Uniform heating in the filament formula: what changes when the resistivity follows the temperature

Student: The formula for a filament with cold ends says that the mid-point rise is ΔT = (q s²/k)[1 − 1/cosh(L/(2s))]. Here q is the heat released per volume, k the axial thermal conductivity, s the lateral healing length and L the length. My objection is to q. The middle is hotter than the ends. If the resistivity depends on temperature, the middle releases a different amount of heat. How can q be one number?

Lecturer: It is one number by assumption. Let us find the line where it enters. Put x = 0 at the mid-point and the ends at x = ±L/2. Let θ(x) be the temperature rise above the ends and the surrounding oxide, which share one fixed temperature. Take θ as uniform over the cross-section S, and let the channel lose heat Gθ per unit length to the oxide. The steady heat balance is

k S θ″ − G θ + q S = 0.

With s² = k S/G this becomes

s² θ″ − θ + q s²/k = 0, with θ(±L/2) = 0.

Student: Nothing there requires a constant q.

Lecturer: Correct. The requirement comes in the next step. If q is a constant q₀, then the constant Θ = q₀s²/k is a particular solution. Adding a multiple of cosh(x/s) to meet the cold ends gives

θ = Θ[1 − cosh(x/s)/cosh(L/(2s))].

At x = 0 this is your formula. For s much larger than L it tends to q₀L²/(8k). If q depends on θ, the constant Θ no longer solves the equation.

Student: Then drop the assumption. Let the resistivity be ρ = ρ₀(1 + βθ), with β positive.

Lecturer: Good. Keep k, s and S constant, and let Joule heat be the one source. In steady state the current density J is the same all along a channel of constant cross-section. First hold the current fixed, at density J₀. Then

q = ρJ₀² = q₀(1 + βθ), with q₀ = ρ₀J₀².

Use the scaled quantities ξ = x/s, u = L/(2s), y = θ/Θ and g = βΘ. The balance reads

y″ − y + 1 + g y = 0, with y(±u) = 0,

where primes now mean derivatives in ξ. Expand y = y₀ + g y₁ + … and collect powers of g:

y₀″ − y₀ + 1 = 0
y₁″ − y₁ + y₀ = 0

The first line returns the old profile, y₀ = 1 − cosh ξ/cosh u. The second says that the old profile acts as an extra heat source.

Student: That source contains cosh ξ, which already solves the homogeneous equation. You can't match it with another cosh ξ.

Lecturer: So use ξ sinh ξ. Its second derivative is 2 cosh ξ + ξ sinh ξ, which leaves 2 cosh ξ after subtracting the function itself. A particular solution is therefore 1 + ξ sinh ξ/(2 cosh u). Add C cosh ξ and require zero at ξ = u:

C = −[1 + (u/2) tanh u]/cosh u.

At the mid-point,

y₁(0) = 1 − [1 + (u/2) tanh u]/cosh u.

The first correction at fixed current is thus

δ_I = βΘ² {1 − [1 + (u/2) tanh u]/cosh u}.

Student: Is it positive for every length? The bracket has a minus sign in it.

Lecturer: Suppose y₁ had a minimum inside the channel with y₁ ≤ 0. There the equation gives y₁″ = y₁ − y₀ < 0, because y₀ is positive inside. A minimum needs y₁″ ≥ 0. The contradiction shows that y₁ is positive throughout the interior. For positive β and fixed current, the first correction heats the mid-point at every L/s.

Student: Now put in numbers. I have a micrometre-long reduced channel in single-crystal SrTiO₃ in mind.

Lecturer: I'll use a model channel of that kind, so the results belong to the model. Its length is L = 1000 nm and the current density is J₀ = 5 × 10¹⁰ A/m². The assumed parameters are:

ρ₀ = 10⁻⁵ Ω m
k = 10 W/(m K)
s = 200 nm
β = 0.002 K⁻¹

They give q₀ = 2.50 × 10¹⁶ W/m³, Θ = 100 K, u = 2.50 and g = 0.200.

With uniform heating the mid-point rise is 83.7 K. The first correction at fixed current is δ_I = 12.7 K, which is 15.2 % of that rise. The corrected value is 96.4 K.

Student: You stopped at first order. How do I know the rest doesn't spoil it?

Lecturer: The linear resistivity law lets us solve the whole equation. For g < 1, put η = √(1 − g). Then

y = [1 − cosh(ηξ)/cosh(ηu)]/(1 − g).

So the full mid-point rise is

ΔT_I = Θ[1 − 1/cosh(ηu)]/(1 − g).

Here it equals 98.6 K. The orders beyond the first contribute 2.17 K. Differentiating this formula with respect to g at g = 0 also returns Θy₁(0), so the two routes agree.

Student: I still object. I apply a voltage, and nobody is holding my current fixed. If the channel heats and its resistance rises, the current drops.

Lecturer: That changes the correction at the same order, so it must be included. Let the voltage across the channel itself be fixed at V = ρ₀J₀L, which is 0.500 V here. J₀ is then the current density before the channel warms. Write ⟨θ⟩ for the average rise along the channel. The resistance grows by the factor 1 + β⟨θ⟩, so

J = J₀/(1 + β⟨θ⟩)

q = q₀(1 + βθ)/(1 + β⟨θ⟩)².

To first order in β,

q = q₀(1 + βθ₀ − 2β⟨θ₀⟩), where θ₀ = Θy₀.

The second term is the local one we have treated. The third is a uniform reduction of the heating.

Student: And a uniform reduction scales the old answer?

Lecturer: Yes, because the old problem is linear in a uniform source. Averaging y₀ gives

⟨y₀⟩ = 1 − (tanh u)/u.

The uniform term therefore changes the scaled mid-point rise by −2g⟨y₀⟩y₀(0). The first correction at fixed voltage is

δ_V = βΘ² [y₁(0) − 2⟨y₀⟩y₀(0)],

with y₀(0) = 1 − 1/cosh u.

For the model channel, the average rise with uniform heating is 60.5 K, and δ_V = −7.55 K. That is −9.02 % of the uniform-heating rise. The corrected value is 76.1 K.

Student: The sign has flipped. Is that an accident of your parameters?

Lecturer: No. Compare the two terms in the square bracket. The source y₀ is nowhere larger than y₀(0). Define

z = y₀(0)y₀ − y₁.

It vanishes at both ends and obeys

z″ − z + [y₀(0) − y₀] = 0,

whose source is nowhere negative. A negative minimum of z would require z″ < 0, so there is none and z ≥ 0. At the mid-point this says y₁(0) ≤ y₀(0)².

Student: That bounds the heating term. What about the current drop?

Lecturer: Since y₀″ = −cosh ξ/cosh u is negative, the profile is strictly concave. It lies above the triangle with the same peak and the same zero ends, so its average exceeds half the peak: 2⟨y₀⟩ > y₀(0). Multiply by y₀(0):

2⟨y₀⟩y₀(0) > y₀(0)² ≥ y₁(0).

Hence δ_V is negative for every L/s when β is positive. Uniform heating gives too low a mid-point rise at fixed current, and too high a one at fixed voltage, as judged by the first correction.

Student: Then check the fixed-voltage case beyond first order too.

Lecturer: Let f = (J/J₀)². The scaled balance becomes

y″ − y + f + f g y = 0.

With η now equal to √(1 − fg), its solution is

y = f[1 − cosh(ηξ)/cosh(ηu)]/(1 − fg).

Its average is

⟨y⟩ = f[1 − tanh(ηu)/(ηu)]/(1 − fg).

The fixed voltage supplies the remaining condition,

f(1 + g⟨y⟩)² = 1.

For our channel a numerical root gives f = 0.811. The full mid-point rise is then 77.3 K, against 76.1 K from the first correction.

Student: Could I estimate the correction without carrying all these hyperbolic functions?

Lecturer: In the two length limits, yes. Call the uniform-heating mid-point rise D = Θy₀(0), and express each correction as a fraction of D.

For s much larger than L, expand in u. Then

y₀(0) → u²/2
⟨y₀⟩ → u²/3
y₁(0) → 5u⁴/24

and the fractions are

δ_I/D → (5/6)βD
δ_V/D → −(1/2)βD

For L much larger than s, all three scaled quantities tend to 1, so

δ_I/D → βD
δ_V/D → −βD

Student: So the number to look at first is βD, the fractional rise of resistivity at the mid-point computed with the old formula.

Lecturer: Yes. For the model channel βD = 0.167. The prefactors there are 0.908 at fixed current and −0.539 at fixed voltage. The product βD sets the scale, and the electrical drive sets the sign.

The prefactor, δ_I/(βD²) at fixed current or δ_V/(βD²) at fixed voltage, is plotted here against L/s, the only parameter on which it depends. The fixed-current curve stays above zero and changes little between the two length limits, while the fixed-voltage curve stays below zero and approaches its long-channel limit slowly. The vertical line marks the model channel, at L/s = 5.

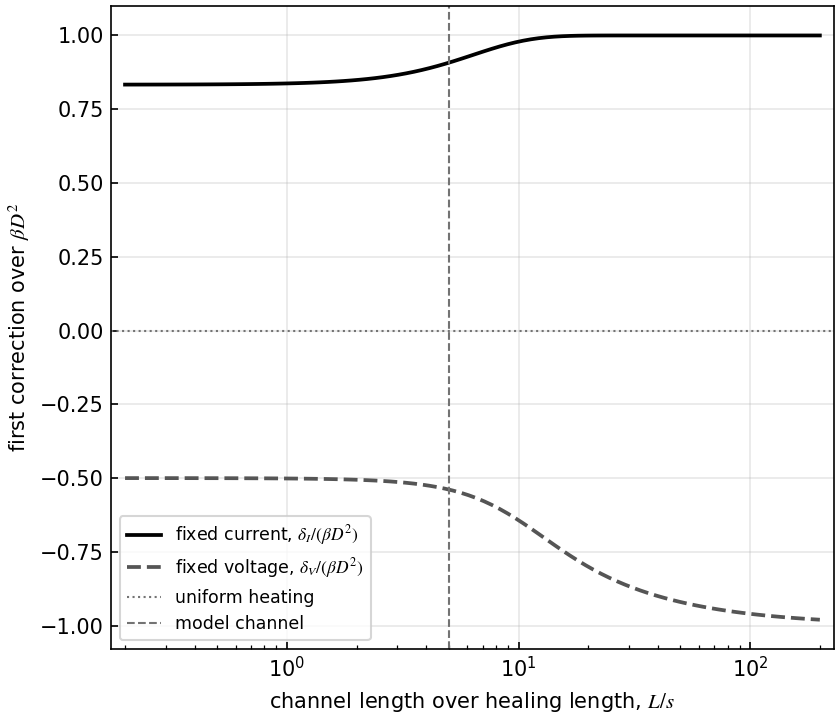

Student: And if β is negative?

Lecturer: Both first corrections are proportional to β, so both change sign. At fixed current the mid-point is then cooler than the uniform-heating value, and at fixed voltage it is hotter, to first order. What you need besides q₀, k, s and L is therefore β and the quantity that the circuit holds fixed.